Charge left under the gate after lateral diffusion in a continuous nitride

A gate of length L surrounds a nitride tube that runs on past it in both directions. Trapped carriers fill the part under the gate uniformly at t = 0 and then diffuse along the tube with diffusivity D. With s = √(Dt), the fraction still under the gate is

F(t) = erf(L/(2s)) − (2s/(L√π)) [1 − exp(−L²/(4s²))],   (1)

and for s ≪ L the lost fraction is

1 − F ≈ 2s/(L√π) = 2√(Dt/π)/L.   (2)

The comments below supply the steps behind (1) and (2).

[a] Beside “diffuse along the tube”: the premises

Let x run along the tube, with the gate covering −L/2 < x < L/2. Five premises are used.
• D has the same value at all places and times.
• Carriers move by diffusion alone; drift in an electric field is left out.
• No carrier crosses the inner or outer wall of the tube, and none is created or removed.
• The tube has a constant cross-section and no ends.
• At t = 0 the number of carriers per unit length is N₀ under the gate and zero elsewhere.

F is the number of carriers in −L/2 < x < L/2 at time t, divided by the initial number N₀L. Each carrier has the same charge, so F is also the fraction of the charge.

[b] Beside “tube”: why one coordinate is enough

The volume density n obeys ∂n/∂t = D∇²n. Integrate it over the cross-section A and write N(x,t) = ∫ n dA. The Laplacian splits into ∂²/∂x² and a transverse part ∇⊥². By the divergence theorem in the plane, ∫ ∇⊥²n dA equals the integral of the normal derivative of n around the two walls. That derivative is zero because no carrier crosses them. What remains is

∂N/∂t = D ∂²N/∂x².   (3)

The curvature and thickness of the nitride have dropped out. Nor does n have to be uniform across the thickness.

[c] Beside “s = √(Dt)”: the point source and its width

Take

G(x,t) = exp(−x²/(4s²)) / (2s√π),   s² = Dt.   (4)

Differentiation gives

∂G/∂t = G [x²/(4Dt²) − 1/(2t)],
∂²G/∂x² = G [x²/(4D²t²) − 1/(2Dt)],

so G satisfies (3). Its integral over all x is 1. The part of that integral lying beyond |x| = δ is erfc(δ/(2s)), which tends to zero as t → 0 for every fixed δ > 0. G is therefore the density from one carrier released at x = 0.

The variance of (4) is 2Dt. Its standard deviation is thus √2·s, and s itself is a shorthand for √(Dt). Reading s as the standard deviation would put a wrong factor √2 into (2).

[d] Beside “fill uniformly”: adding up the sources

Equation (3) is linear, so the sources under the gate add:

N(x,t) = N₀ ∫ G(x−y,t) dy,   y from −L/2 to L/2.   (5)

As t → 0 this tends to N₀ inside the gate region and to zero outside it, at every point except the two edges. The diffusion equation on the whole line has one bounded solution for such bounded initial data, so (5) is the density sought.

[e] Beside the definition of F: from two integrals to one

Integrating (5) over the gate and dividing by N₀L gives

F = (1/L) ∫∫ G(x−y,t) dy dx,   x and y both from −L/2 to L/2.   (6)

The integrand depends on the displacement u = x − y alone. Change variables from (x,y) to (u,y), for which dx dy = du dy. At fixed u, both y and y + u must lie under the gate. This leaves y an interval of length L − |u|, with |u| < L. Since G is even in u,

F = (2/L) ∫ (L − u) G(u,t) du,   u from 0 to L.   (7)

The weight (L − u)/L is the fraction of starting points from which a displacement u ends under the gate.

[f] Beside the two terms of (1): one integral each

The part of (7) with the factor L is 2∫G du from 0 to L. With v = u/(2s) it becomes (2/√π) ∫ exp(−v²) dv from 0 to L/(2s), which is erf(L/(2s)) by definition.

For the part with the factor u, note that u exp(−u²/(4s²)) is the derivative of −2s² exp(−u²/(4s²)). Hence

(2/L) ∫ u G du = (2/L) · (2s²/(2s√π)) · [1 − exp(−L²/(4s²))]
= (2s/(L√π)) [1 − exp(−L²/(4s²))].

Subtracting this from the error function gives (1).

[g] Beside (1) as a whole: the same result from the edge flux

Integrate (3) over the gate region. The right side becomes D times the difference of ∂N/∂x between the two edges. N is even in x, so this is 2D ∂N/∂x at x = L/2. From (5), ∂N/∂x = N₀[G(x+L/2,t) − G(x−L/2,t)], and therefore

dF/dt = −(2D/L) [G(0,t) − G(L,t)]
= −(D/(Ls√π)) [1 − exp(−L²/(4s²))].   (8)

Now differentiate (1) with respect to s. The error function gives −(L/(s²√π)) exp(−L²/(4s²)). The exponential in the second term gives the same quantity with a plus sign, and the two cancel. This leaves

dF/ds = −(2/(L√π)) [1 − exp(−L²/(4s²))].

Multiplication by ds/dt = D/(2s) reproduces (8), so (1) agrees with the flux through the edges.

The right side of (8) is negative for all t > 0, so F falls steadily. As t → 0 the rate grows without limit as 1/√t. The cause is the density step at each edge in the initial state.

[h] Beside “≈” in (2): what the early law leaves out

The integral of 2G from 0 to ∞ is 1. Subtracting (7) from it and regrouping gives

1 − F = (2/L) ∫₀^∞ u G du − R,   (9)
R = (2/L) ∫ (u − L) G du,   u from L to ∞.

The first term is (2/L) · 2s²/(2s√π) = 2s/(L√π), which is the early law (2).

This term has a direct meaning. Let carriers fill a whole half-line up to one edge. A displacement u towards the edge carries across it those carriers that start within a distance u of it. The number that has crossed is therefore N₀ ∫₀^∞ u G du = N₀s/√π. Two such edges, divided by N₀L, give (2).

R corrects for the half-lines being too long. Each of them contains carriers farther than L from its edge, and the box has none there. The integrand of R is positive, and replacing u − L by u makes it larger, so

0 < R < (2s/(L√π)) exp(−L²/(4s²)).   (10)

Two consequences follow. The early law overestimates the loss at every t > 0, by less than the fraction exp(−L²/(4s²)) of its own value. And R vanishes faster than any power of s as s → 0, so an expansion of the loss in powers of √t has no term after the first. While (2) applies, a fourfold time doubles the loss.

[i] Beside (1) again: the opposite limit

For 0 < u < L the exponential in G lies between exp(−L²/(4s²)) and 1. The integral of (L − u) from 0 to L is L²/2. Equation (7) then gives

(L/(2s√π)) exp(−L²/(4s²)) < F < L/(2s√π).

For s ≫ L both bounds meet, and F → L/(2√(πDt)). At late times the charge left under the gate thus decays as 1/√t, not exponentially. In (1) this limit comes from a cancellation: the error function contributes L/(s√π), and the second term takes away half of it.

[j] Beside (1) and (2): the numbers

Take a gate of length L = 30 nm and a bake at 85 °C, which is 358.15 K, for 1000 h. For a model silicon nitride layer let D = D₀ exp(−E/(k_B T)), with an assumed prefactor D₀ = 10⁻⁵ cm²/s and an assumed activation energy E = 1.0 eV. The results below belong to this model. They follow in order:

D = 8.48 × 10⁻²⁰ cm²/s
s = √(Dt) = 5.52 nm
L/(2s) = 2.72
F from (1) = 0.792
loss 1 − F = 20.8 %
loss from the early law (2) = 20.8 %

By (10), the early law is too high here by less than the fraction exp(−L²/(4s²)) = 6.3 × 10⁻⁴ of its value.

The time at which half the charge is left follows from F = 1/2. With z = L/(2s), equation (1) reads

erf(z) − [1 − exp(−z²)]/(z√π) = 1/2.

Its root is z = 1.04. Since F falls steadily, this is the one crossing, and it occurs at

t = L²/(4Dz²) = 6820 h.

Setting the early law equal to 1/2 gives instead t = πL²/(16D) = 5790 h. This is the shorter time, as it must be for a law that overestimates the loss.

The full loss 1 − F from (1) is compared with the early law (2) in the plot against s = √(Dt), for a gate length fixed at L = 30 nm. At the bake, s = 5.52 nm, the two curves cannot be told apart on this scale. By the time half the charge is lost they have separated: the early law continues as a straight line, while the full loss bends below it.

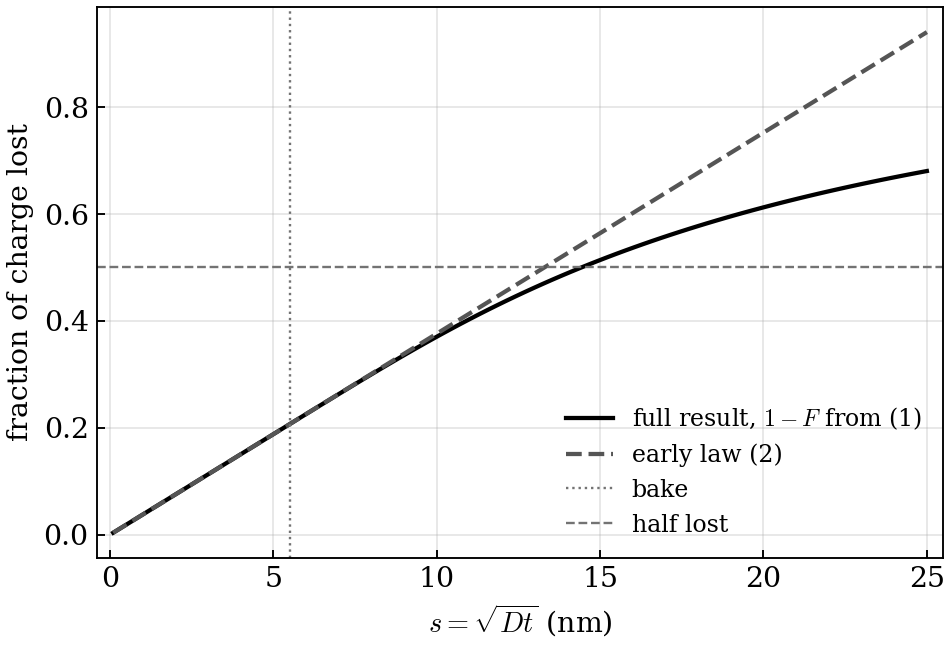

